# Two dots, one pair of films

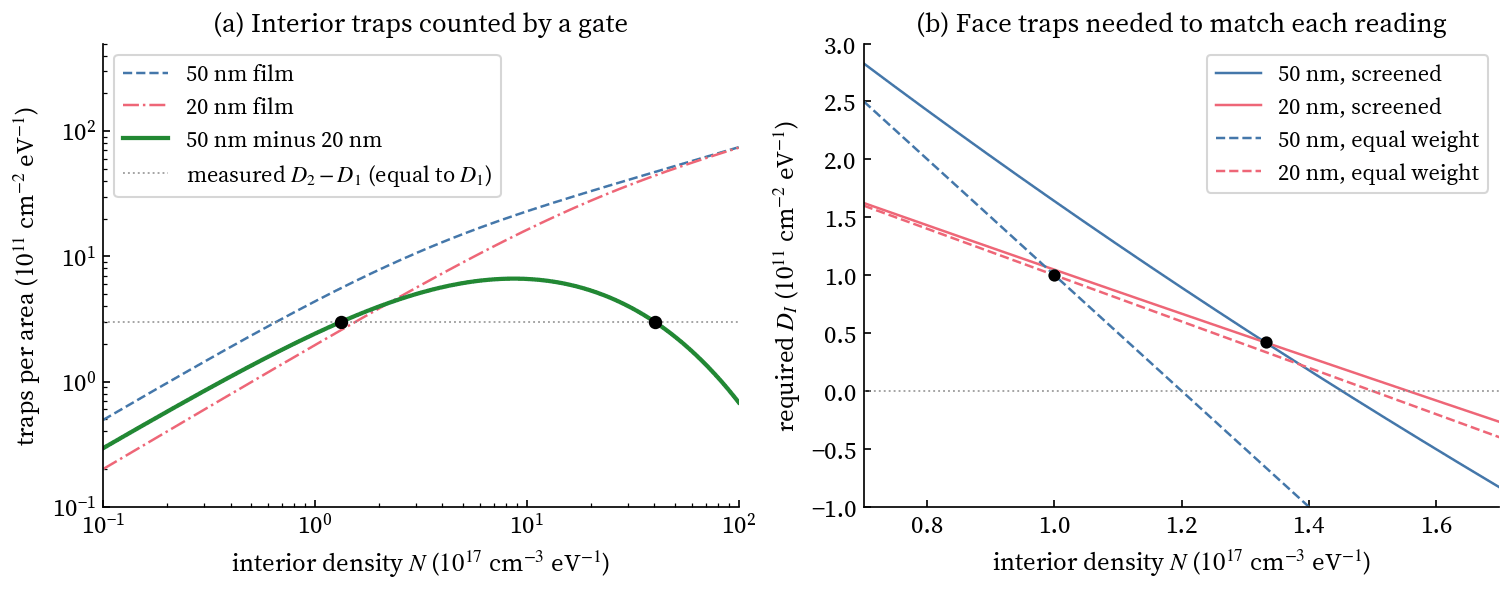

Two films of an amorphous oxide semiconductor, 20 and 50 nm thick, share the same interior trap density $N$ and the same density $D_I$ of traps on the face next to a gate. In this worked example, the gate reads $D_1=3$ for the thin film and $D_2=6$ for the thick one, in units of $10^{11}\ \mathrm{cm^{-2}\,eV^{-1}}$. Subtracting the readings removes $D_I$, and the green curve must then equal 3. It does so at two black dots in panel (a).

## Your task

1. At one dot the gate's influence reaches through both films. At the other it fades almost completely before the far face of the thick film. Which is which?
2. Which dot can describe the films?
3. Find that solution in panel (b). Where would the other one lie?

## The line of reasoning

**Reach.** Follow the blue dashed curve in panel (a). Over the first decade of $N$ it climbs almost tenfold: nearly every added trap is counted. Over the last decade it climbs only about threefold, close to $\sqrt{10}$. Filled traps screen the gate, and the screening length $\lambda$ shrinks as $1/\sqrt N$. Once $\lambda$ is much shorter than the film, the count goes as $N\lambda\propto\sqrt N$, whatever the thickness. That is why the blue and salmon curves merge on the right.

So the left dot belongs to the far-reaching gate, and the right dot to the one whose influence fades inside the thick film. On the right, the green curve falls although both counts are rising, because the extra 30 nm slips out of the gate's reach faster than $N$ grows.

**Selection.** The dotted line has a second use: its height is also $D_1$, the whole reading of the thin film. The interior traps of that film cannot exceed it, so the salmon curve must not lie above the line. Directly below the left dot, it passes this test. Directly above the right dot, it stands more than ten times too high. Only a negative number of face traps, about $-40$ in the same units, could repair the sum. The left dot is the solution.

**Transfer.** Each line in panel (b) gives the $D_I$ that one film requires, so a crossing satisfies both films. The solid lines include screening, and their crossing has the same $N$ as the left dot in panel (a). Its height is the face density, which subtraction had hidden. Compare it with the crossing of the dashed lines, where all traps count equally: screening raises $N$ by about a third, yet removes more than half of $D_I$.

The rejected solution is a second crossing of the same solid lines. It lies far outside the panel, near $N=40\times10^{17}\ \mathrm{cm^{-3}\,eV^{-1}}$ and deep below zero. The subtracted equation accepts both crossings; the sign of $D_I$ chooses between them.